## Appendix: Linear pressure sharing in the correction time for inherited dishing

### The linear result

Let $D$ be the height of the oxide surface minus the height of the tungsten plug surface. Positive $D$ is a recess (dishing) and negative $D$ is a metal protrusion. An oxide buff starts at $t=0$ with $D=D_0>0$ and obeys

$$\frac{dD}{dt}=\frac{D_f-D}{\tau},\qquad D(t)=D_f+(D_0-D_f)\,e^{-t/\tau}.$$

For $D_f<0$, write $F=|D_f|$. Setting $D=0$ gives the flat time

$$t_0=\tau\ln\!\left(1+\frac{D_0}{F}\right).$$

If every site is buffed for this same time, a small variation of incoming dishing is multiplied by

$$S_0=\frac{\partial D}{\partial D_0}=e^{-t_0/\tau}=\frac{1}{1+D_0/F}.$$

The assumption examined here is that the pressure difference between oxide and plugs is proportional to $D$.

### Where the assumption enters

Let the plugs cover an area fraction $\rho$, and let $P$ be the constant mean pressure. Preston's law, with constant coefficients, makes each local removal rate proportional to local pressure. The blanket rates at pressure $P$ are $a$ for oxide and $b$ for tungsten, with $a>b$. Then

$$\frac{dD}{dt}=b\,\frac{p_W}{P}-a\,\frac{p_{ox}}{P},\qquad \rho\,p_W+(1-\rho)\,p_{ox}=P.$$

One more relation is needed to fix the two pressures. The linear choice is $p_{ox}-p_W=PD/\lambda$, where $\lambda$ is a length that describes the compliance of the pad. With the load balance it gives

$$p_W=P\left[1-(1-\rho)\frac{D}{\lambda}\right],\qquad p_{ox}=P\left[1+\rho\,\frac{D}{\lambda}\right].$$

Substitution yields the linear law, with

$$\tau=\frac{\lambda}{c},\qquad c=(1-\rho)b+\rho a,\qquad F=(a-b)\,\tau.$$

The linear choice makes $p_W$ negative for $D>\lambda/(1-\rho)$, which a pad without adhesion cannot supply.

### Dropping the assumption

Replace the linear choice by the model relation $p_W=p_{ox}\,e^{-D/\lambda}$. It keeps both pressures positive and has the same slope at $D=0$. With $u=D/\lambda$, the load balance gives

$$\frac{dD}{dt}=\frac{b\,e^{-u}-a}{1-\rho+\rho\,e^{-u}}
=-\frac{F+\lambda h(u)}{\tau},\qquad
h(u)=\frac{1-e^{-u}}{1-\rho+\rho\,e^{-u}}.$$

Here $\tau$ and $F$ are the same combinations as before. In the nonlinear law $F$ is the linear extrapolation of the final protrusion from $D=0$.

Expansion gives $h(u)=u-(\tfrac12-\rho)u^2+O(u^3)$, so

$$\frac{dD}{dt}=-\frac{1}{\tau}\left[F+D-\kappa D^2+\dots\right],\qquad \kappa=\frac{\tfrac12-\rho}{\lambda}.$$

**Flat time.** Separate variables and expand to first order in $D_0/\lambda$ at fixed $D_0/F$:

$$t_{\rm flat}=\tau\int_0^{D_0}\frac{dD}{F+D-\kappa D^2+\dots}
\simeq t_0+\tau\kappa\int_0^{D_0}\frac{D^2}{(F+D)^2}\,dD.$$

Since $D^2/(F+D)^2=1-2F/(F+D)+F^2/(F+D)^2$, the correction is

$$\delta t=\tau\kappa\left[D_0-2F\ln\!\left(1+\frac{D_0}{F}\right)+\frac{F D_0}{F+D_0}\right].$$

The integrand is positive, so $\delta t$ has the sign of $\tfrac12-\rho$. Plugs covering less than half the area need a longer buff than the linear law predicts. At $\rho=\tfrac12$ the first correction vanishes.

**Variation.** Two neighbouring starting values buffed for equal times satisfy $\delta D/[F+\lambda h(D/\lambda)]=\delta D_0/[F+\lambda h(D_0/\lambda)]$. At the flat time, where $D=0$,

$$S=\frac{F}{F+\lambda h(D_0/\lambda)}\simeq S_0\left[1+\frac{\kappa D_0^2}{F+D_0}\right].$$

For $\rho<\tfrac12$, less of the incoming variation is removed.

### Size for tungsten plugs and an oxide buff

Consider a model plug array with $\rho=0.1$ and incoming recess $D_0=20$ nm. The assumed parameters are $\lambda=50$ nm, $a=1.2$ nm/s and $b=1.0$ nm/s. They give $\tau=49.0$ s and $F=9.80$ nm.

| Pressure sharing | Flat time (s) | Variation factor |
|---|---:|---:|
| Linear | 54.50 | 0.3289 |
| With first correction | 56.38 | 0.3643 |
| Exponential, full integral | 56.39 | 0.3651 |

The first correction lengthens the buff by 1.87 s, or 3.44 percent of $t_0$. It raises the variation factor by 10.7 percent of $S_0$, a larger relative change than that of the time.

How well does the first correction hold for a deeper incoming recess? The plot shows the time added to $t_0$ against $D_0$, from the full integral and from $\delta t$, with $\rho=0.1$, $\lambda=50$ nm, $a=1.2$ nm/s and $b=1.0$ nm/s held fixed. The two curves nearly coincide while $D_0$ is well below $\lambda$, and for deeper recesses the first correction falls increasingly short of the full result.

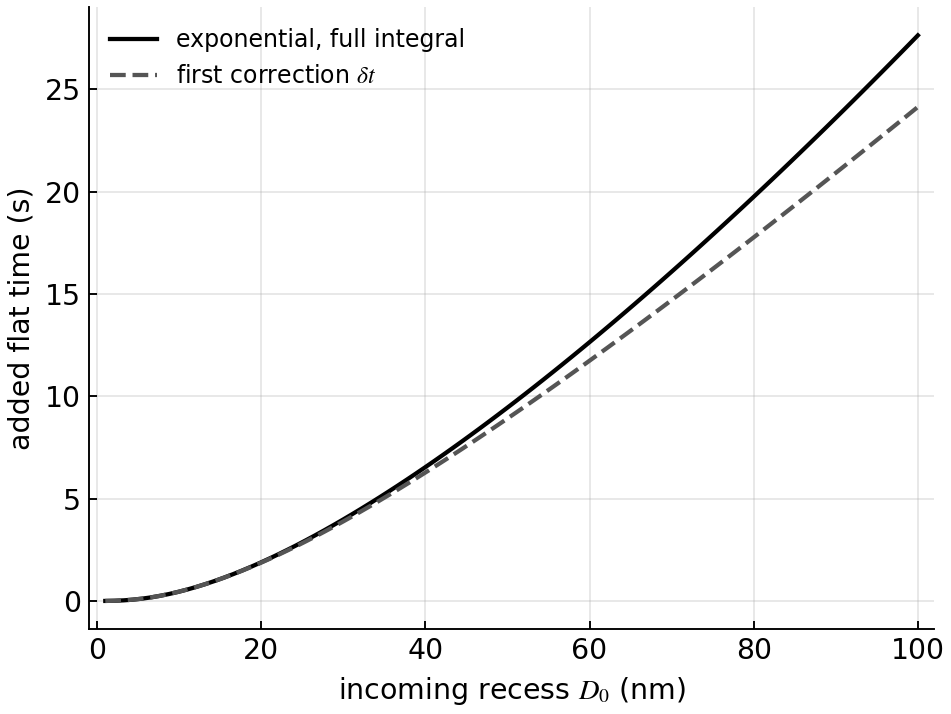

Near flatness $dD/dt\simeq-F/\tau$. A buff stopped at the uncorrected time $t_0$ therefore leaves, to first order, a recess

$$D(t_0)\simeq\frac{F\,\delta t}{\tau},$$

which is 0.375 nm in this model. These values follow from the assumed rates and compliance length, with constant mean pressure and exponential pressure sharing.